Hot steam oxidizes a buried AlAs layer sideways from its exposed edge. In this model, with round values for the rates, each further micrometre costs time twice over. The reaction at the front takes the same time at any depth. Diffusion through the oxide already formed takes longer the deeper the front lies. Summed up to depth $s$:

$$t=\frac{s}{v}+\frac{s^2}{B}$$

Here $v$ is the front speed if only reaction limits it, and $B$ is the constant of diffusion-limited growth.

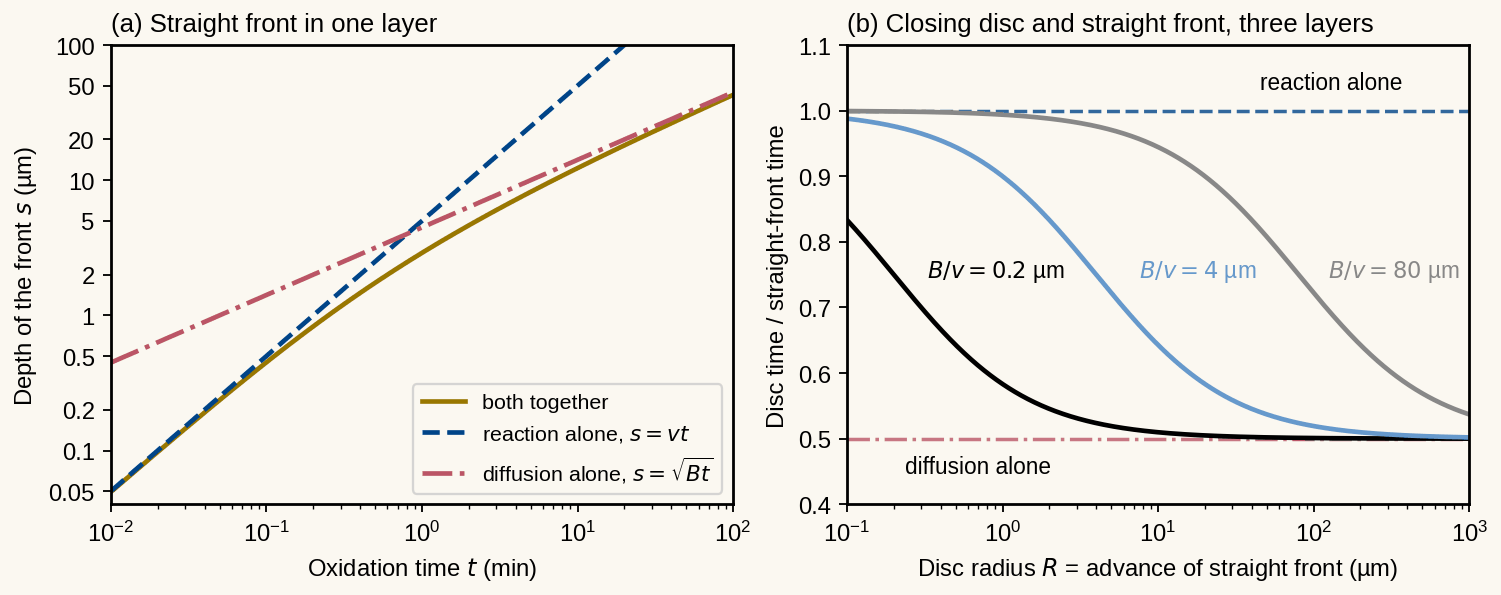

On the logarithmic axes of panel (a), the first term gives slope 1 and the second slope ½. The olive curve bends from one to the other, and the bend hides a length. The two terms are equal at $s=B/v$, which is the depth where the broken lines cross. Go right from the crossing to the olive curve: the same depth now takes twice the time, because two equal costs are added. So the olive curve alone is enough. Extend its steep early part and find the depth at which the true time is double the extrapolated one.

Now let the front close in on the centre of a disc of radius $R$. Inside a ring of radius $r$ lies an area $\pi r^2$, fed through a length $2\pi r$, so each unit of length must pass oxidant for only $r/2$ of layer. A straight front with $r$ still to go needs twice that. This halves the diffusion time, but the reaction time stays:

$$\frac{t_{\rm disc}}{t_{\rm line}}=\frac{R/v+R^2/(2B)}{R/v+R^2/B}$$

At $R=B/v$ this is $1.5/2=0.75$. Carry the crossing depth from (a) to the horizontal axis of (b): only one curve passes through 0.75 there, and it belongs to the same layer. Follow it to $R=20$ µm, and the disc needs just under 0.6 of the straight-front time.

This prediction requires the linear term to come from the front. Slow oxidant entry at the exposed edge would give the same olive curve, but a ratio of ½ for every disc.